A bulk Debye crystal at $T=15$ K, with sound speed $v=4000$ m/s, is treated in Callaway's model. Only point defects destroy crystal momentum, at the Rayleigh rate $\alpha\omega^4$. Three trial normal rates give the lines in (a) and, in unknown order, the conductivity spectra A, B and C in (b).

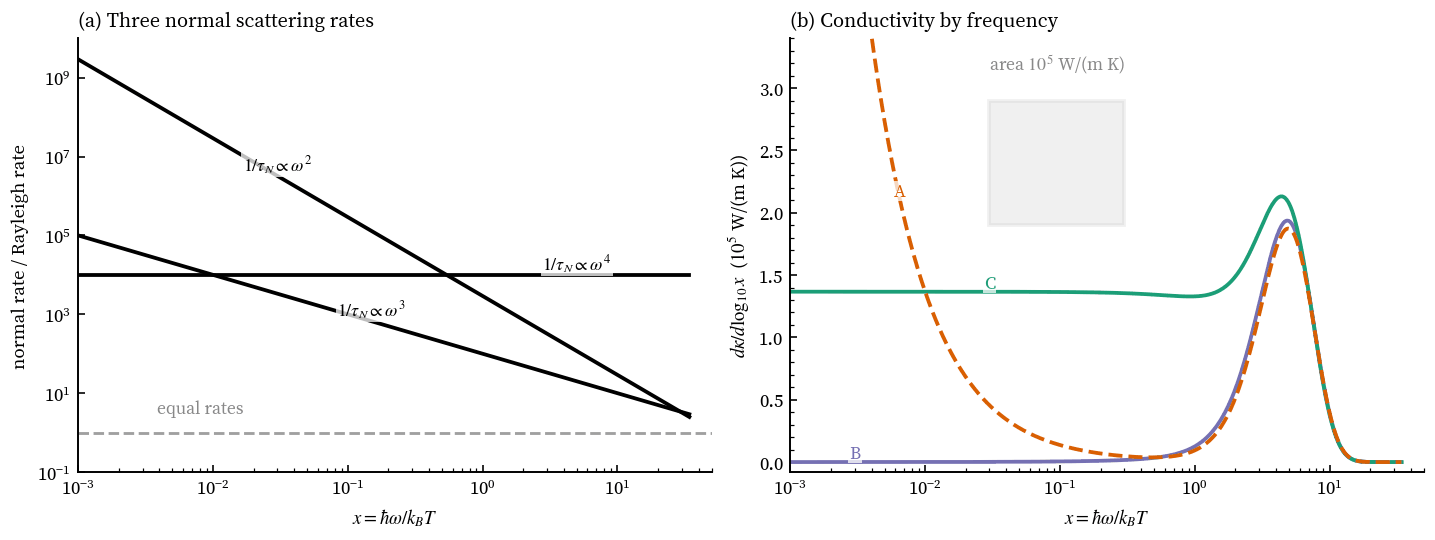

**Exercise.** Without normal scattering, $d\kappa/dx=K_0/x^2$ for $x\ll1$, with $K_0=\hbar/(2\pi^2v\alpha T)$. Match the spectra to the rates and estimate $\alpha$.

**Solution.** Let $\rho$ be the ratio plotted in (a). Normal collisions shorten the lifetime by a factor $1+\rho\approx\rho$. The shared drift adds only a bounded relaxation time, negligible for long waves. Per decade, therefore,

$$\frac{d\kappa}{d\log_{10}x}\approx\frac{K_0\ln10}{x\rho}.$$

For normal rates $\propto\omega^2,\omega^3,\omega^4$ this varies as $x$, $x^0$, $x^{-1}$: spectra B, C, A.

C's plateau lies near $1.4\times10^5$ W/(m K). Its line in (a) passes through $\rho\approx100$ at $x=1$, so $x\rho\approx100$ all along it. Hence

$$K_0\approx\frac{1.4\times10^5\times100}{2.30}\approx6.1\times10^6\ \text{W/(m K)},$$

$$\alpha=\frac{\hbar}{2\pi^2vTK_0}\approx1.5\times10^{-47}\ \text{s}^3.$$

To check the matching, find where A crosses C, then look at the same $x$ in (a): equal $\rho$ must give equal long-wave conduction.